## How does a step close in catalytic etching when the low areas react more slowly with distance?

A silicon carbide surface with steps of 5 nm faces a flat catalyst plate that rests on the high terraces. I assume that the high terraces recede at a constant speed $v$ of 0.01 nm/s, and that a terrace lower by $H$ recedes at $v\,e^{-H/\ell}$ with an assumed reaction range $\ell$ of 1 nm.

I tried to expand the exponential, $e^{-H/\ell}\approx 1-H/\ell$, and got $H=H_0e^{-vt/\ell}$. This makes the step close at first with the speed $vH_0/\ell$, which is 5 times the speed of the high terrace. That cannot be right, because the low terrace does not grow.

- What is the smallest model that gives $H(t)$ in closed form?
- How much material do both terraces lose until the step is down to 0.1 nm?
- Does the answer change when the surface has more than two levels?

---

## Answer

Two terraces suffice, and their step height is

$$H(t)=\ell\,\ln\!\left\{1+\left[e^{H_0/\ell}-1\right]e^{-vt/\ell}\right\}.$$

For $H_0\gg\ell$ the step first closes linearly, at nearly the speed $v$, and then exponentially, with the time constant $\ell/v$. With your numbers it reaches 0.1 nm after 725 s. By then the high terrace has lost 7.25 nm and the low terrace 2.35 nm. With more levels, the depth of each terrace below the highest one follows the same formula.

The speed and the range are assumed, so these times and depths belong to the model. No measured property of silicon carbide enters.

### The two-terrace model

Let $z_1$ and $z_2$ be the heights of the high and the low terrace, counted upwards from the initial level of the low one. Then $z_1(0)=H_0$, $z_2(0)=0$ and $H=z_1-z_2$. The premises are:

1. The plate is flat and rigid and follows the high terrace without delay, so the gap above the low terrace is $H$.
2. Each terrace recedes vertically and stays flat, and the heights are continuous variables.
3. The speed $v$ and the range $\ell$ are constant and do not depend on the area shares of the terraces.

The equations of motion are

$$\frac{dz_1}{dt}=-v,\qquad \frac{dz_2}{dt}=-v\,e^{-(z_1-z_2)/\ell}.$$

The second is nonlinear in the heights. It becomes linear in the variables

$$w_i=e^{-z_i/\ell},\qquad \tau=\frac{vt}{\ell}.$$

The chain rule gives $dw_i/dt=-(w_i/\ell)\,dz_i/dt$. For the high terrace this is $(v/\ell)\,w_1$. For the low terrace the gap factor is $e^{-(z_1-z_2)/\ell}=w_1/w_2$, and the factor $w_2$ cancels. Hence

$$\frac{d}{d\tau}\begin{pmatrix}w_1\\w_2\end{pmatrix}=M\begin{pmatrix}w_1\\w_2\end{pmatrix},\qquad M=\begin{pmatrix}1&0\\1&0\end{pmatrix}.$$

### Solving it

Multiplication shows that $M^2=M$. Every power $M^n$ with $n\ge1$ therefore equals $M$, and the exponential series sums to

$$e^{\tau M}=1+(e^{\tau}-1)M.$$

The initial values are $w_1(0)=e^{-H_0/\ell}$ and $w_2(0)=1$, so

$$w_1=e^{\tau}e^{-H_0/\ell},\qquad w_2=1+(e^{\tau}-1)e^{-H_0/\ell}.$$

The step height follows from $H=z_1-z_2=\ell\ln(w_2/w_1)$. The quotient is

$$\frac{w_2}{w_1}=e^{H_0/\ell}e^{-\tau}+1-e^{-\tau}=1+\left(e^{H_0/\ell}-1\right)e^{-\tau},$$

and its logarithm is the formula at the top.

The matrix has two eigenvectors. The vector $(1,1)$ has eigenvalue 1 and describes a flat surface that recedes at speed $v$. The vector $(0,1)$ has eigenvalue 0 and carries the step. Its coefficient is conserved:

$$w_2-w_1=e^{-z_2/\ell}-e^{-z_1/\ell}=\text{const}.$$

The step closes because the flat part grows as $e^{\tau}$ while this difference stays the same.

### Comparison with the rate law for the step alone

Subtracting the two equations of motion gives

$$\frac{dH}{dt}=-v\left(1-e^{-H/\ell}\right).$$

Define $u=e^{H/\ell}-1$. Then

$$\frac{du}{dt}=\frac{e^{H/\ell}}{\ell}\frac{dH}{dt}=-\frac{v}{\ell}\left(e^{H/\ell}-1\right)=-\frac{v}{\ell}\,u,$$

so $u=u_0e^{-vt/\ell}$ with $u_0=e^{H_0/\ell}-1$. Solving for $H=\ell\ln(1+u)$ reproduces the two-terrace result. The general statement and the smallest model agree for all $t\ge0$ and all $H_0>0$. The model also delivers the two heights separately, which the loss of material requires.

### Why the decay is first linear and then exponential

In terms of $u$ the closing speed is

$$-\frac{dH}{dt}=v\,\frac{u}{1+u}=\frac{v}{1+e^{v(t-t_*)/\ell}},\qquad t_*=\frac{\ell}{v}\ln\!\left(e^{H_0/\ell}-1\right).$$

This is a logistic curve in time. At $t_*$ we have $u=1$, the step height is $\ell\ln2$ and the closing speed is $v/2$. This moment lies after the start if $H_0>\ell\ln2$. Here $t_*$ is 499.3 s, and the height at that moment is 0.693 nm.

**Early part.** Let $L=-z_2$ be the depth lost by the low terrace. Since $z_1=H_0-vt$, the step height is

$$H=H_0-vt+L,\qquad L=\ell\ln\!\left[1+(e^{\tau}-1)e^{-H_0/\ell}\right].$$

The deviation from the straight line is thus the loss of the low terrace. The inequality $\ln(1+x)\le x$ bounds it:

$$0\le L\le \ell\,e^{-(H_0-vt)/\ell}.$$

The deviation is small compared with $\ell$ as long as the straight line stands several ranges above zero. The closing speed exceeds $\tfrac{9}{10}v$ while $H>\ell\ln10$, which is 2.30 nm. In the example this lasts until 280 s.

**Late part.** For $u>0$ the logarithm obeys $u-u^2/2<\ln(1+u)<u$, hence

$$\ell u\left(1-\frac u2\right)<H<\ell u,\qquad \ell u=\ell\left(e^{H_0/\ell}-1\right)e^{-vt/\ell}.$$

Once $u\le\tfrac15$, the pure exponential $\ell u$ exceeds $H$ by at most one tenth of $\ell u$. In the example this holds from 660 s onwards.

The two parts need $H_0\gg\ell$. If $H_0\ll\ell$, then $u_0$ is small from the start, the bounds of the late part apply at once, and there is no linear part at speed $v$.

| $\tau$ | $t$ (s) | $H$ (nm) | straight line $H_0-vt$ (nm) | late exponential $\ell u$ (nm) |
|---|---|---|---|---|
| 0 | 0 | 5 | 5 | 147 |
| 2 | 200 | 3.04 | 3 | 20.0 |
| 4 | 400 | 1.31 | 1 | 2.70 |
| 6 | 600 | 0.311 | below zero | 0.365 |
| 8 | 800 | 0.0483 | below zero | 0.0495 |

The true height equals the straight line at $t=0$ and lies above it for $t>0$, because $L>0$ then. It lies below the late exponential for all $t\ge0$, because $\ln(1+u)<u$.

### What went wrong with the expansion

The step $e^{-H/\ell}\approx1-H/\ell$ requires $H\ll\ell$, and your initial step has $H_0/\ell$ equal to 5. At that height the expanded expression for the speed of the low terrace, $v(1-H/\ell)$, is negative, so the low terrace would grow. This is the contradiction you noticed.

How far does the expanded law depart from the full solution as the step closes? The plot shows both step heights against time for $H_0$ = 5 nm, $\ell$ = 1 nm and $v$ = 0.01 nm/s. The expanded law drops steeply at once, whereas the full solution first falls almost along a straight line and levels off around $t_*$, the marked time.

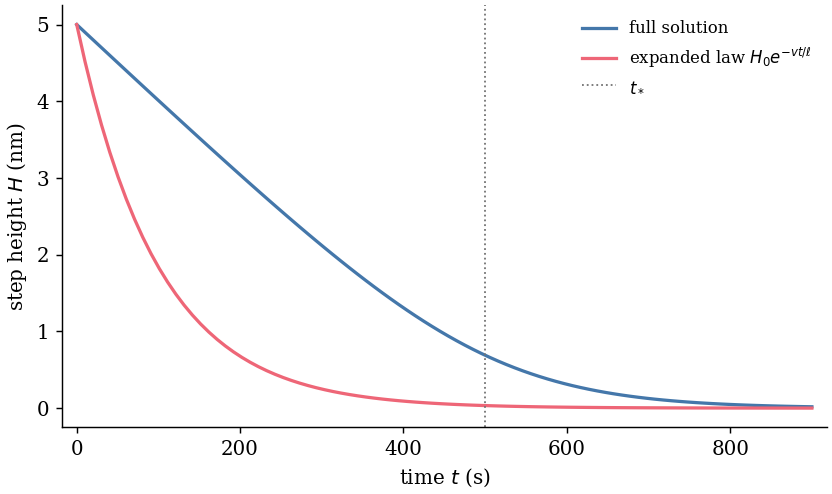

The error also shows in the finishing time. The low terrace recedes at a positive speed, so the step closes more slowly than $v$. Any correct time to reach $H_f$ must therefore exceed $(H_0-H_f)/v$, which is 490 s for a target $H_f$ of 0.1 nm. The expanded law gives $(\ell/v)\ln(H_0/H_f)$, or 391 s, and violates this bound. At that moment the full solution still has a step of 1.37 nm.

The exponential form itself survives at late times with the same time constant. Its prefactor is $\ell(e^{H_0/\ell}-1)$ in place of $H_0$. The ratio of the two prefactors is 29.5 here.

### Time and material to reach a target

Setting $H=H_f$ in $u=u_0e^{-vt/\ell}$ gives the time

$$t_f=\frac{\ell}{v}\ln\frac{e^{H_0/\ell}-1}{e^{H_f/\ell}-1}.$$

The high terrace loses $D_f=vt_f$, in which $v$ cancels:

$$D_f=\ell\ln\frac{e^{H_0/\ell}-1}{e^{H_f/\ell}-1}.$$

The loss of the low terrace follows from the conserved difference. Write it as $w_2-w_1=w_2\left(1-e^{-H/\ell}\right)$ and use $w_2=e^{L/\ell}$. Equating the initial and final values gives

$$L_f=\ell\ln\frac{1-e^{-H_0/\ell}}{1-e^{-H_f/\ell}}.$$

For your surface:

- The time $t_f$ is 725 s.
- The high terrace loses 7.25 nm.
- The low terrace loses 2.35 nm.
- The difference of the two losses is 4.90 nm, which equals $H_0-H_f$.

As $H_0$ grows, the numerator in $L_f$ approaches 1. The loss of the low terrace therefore stays below a ceiling that does not depend on the initial step:

$$L_f<-\ell\ln\!\left(1-e^{-H_f/\ell}\right).$$

The ceiling is 2.35 nm for your target. Doubling the initial step to 10 nm raises the loss of the low terrace by 0.00672 nm. The low terrace thus loses most of its material near the end, when the step is within a few ranges of closing. A finer target raises the ceiling: for $H_f\ll\ell$ we have $1-e^{-H_f/\ell}\approx H_f/\ell$, so the ceiling approaches $\ell\ln(\ell/H_f)$. Each further factor of ten in $H_f$ then costs both terraces an additional depth of $\ell\ln10$.

The cancellation of $v$ has a further consequence. Suppose the speed varies in time and multiplies both rates, so that the low terrace recedes at $v(t)e^{-H/\ell}$. With $D=\int_0^t v(t')\,dt'$ and $\tau=D/\ell$ the matrix equation is unchanged, and

$$H=\ell\ln\!\left\{1+\left[e^{H_0/\ell}-1\right]e^{-D/\ell}\right\}.$$

The removed depth of the high terrace then replaces $vt$ as the clock.

### More than two levels

Let there be $N$ terraces, with terrace 1 the highest, and let $G_i=z_1-z_i$ be the depth of terrace $i$ below it. The plate rests on terrace 1, so terrace $i$ recedes at $v\,e^{-G_i/\ell}$. The same change of variables gives

$$\frac{dw_i}{d\tau}=w_1\qquad(i=1,\dots,N).$$

The matrix now has ones in its first column and zeros elsewhere. It again satisfies $M^2=M$, and therefore

$$G_i(t)=\ell\ln\!\left\{1+\left[e^{G_i(0)/\ell}-1\right]e^{-vt/\ell}\right\}.$$

Each lower terrace behaves as if the other lower ones were absent. All differences $w_i-w_j$ are conserved, so the order of the terraces is kept and terrace 1 remains the highest.

As an example, add a middle terrace that starts 2 nm below the top, while the lowest starts 5 nm below it.

| $\tau$ | depth of middle terrace (nm) | depth of lowest terrace (nm) | ratio |
|---|---|---|---|
| 0 | 2 | 5 | 2.50 |
| 2 | 0.623 | 3.04 | 4.88 |
| 4 | 0.111 | 1.31 | 11.8 |

At late times both depths decay with the same time constant, and their ratio tends to

$$\frac{e^{G_3(0)/\ell}-1}{e^{G_2(0)/\ell}-1},$$

which is 23.1 here. The relief that remains is dominated by the initially deepest terrace.

The formula refers to depths below the highest terrace. The step between the two lower terraces closes at the different speed $v\left(e^{-G_2/\ell}-e^{-G_3/\ell}\right)$, which starts at 0.129 $v$. It stays slow until the middle terrace has come near the plate.

### Which part depends on the exponential gap law

Let the low terrace recede at $v\,f(H)$, where $f$ is continuously differentiable, $f(0)=1$, $f'(0)=-1/\ell$ and $0\le f(H)<1$ for $H>0$. Separation of variables gives

$$t=\frac1v\int_{H}^{H_0}\frac{dH'}{1-f(H')}.$$

As $H\to0$, the relative rate $-(1/H)\,dH/dt=v\,(1-f)/H$ tends to $v/\ell$. If $f\to0$ at large gaps, the closing speed of a high step approaches $v$. The final rate $v/\ell$ therefore holds for this whole class of gap laws, and the linear start of a high step at nearly the speed $v$ holds for those members with $f\to0$ at large gaps.

The prefactor and the finishing time do depend on $f$. Take $f=1/(1+H/\ell)$, which has the same value and slope at contact. The integral is

$$t=\frac{\ell}{v}\left[\ln\frac{H_0}{H}+\frac{H_0-H}{\ell}\right],$$

and its inversion needs the Lambert function $W$, defined by $We^{W}=x$:

$$H=\ell\,W\!\left(\frac{H_0}{\ell}\,e^{H_0/\ell}\,e^{-vt/\ell}\right).$$

With your numbers this law reaches 0.1 nm after 881 s, compared with 725 s for the exponential law. The slower fall of $f$ lets the low terrace react from farther away, so the step closes later.

For the exponential gap law, the substitution $w_i=e^{-z_i/\ell}$ turns the problem into a linear one with $M^2=M$. The logarithm in $H(t)$ is the return from $w_i$ to the heights.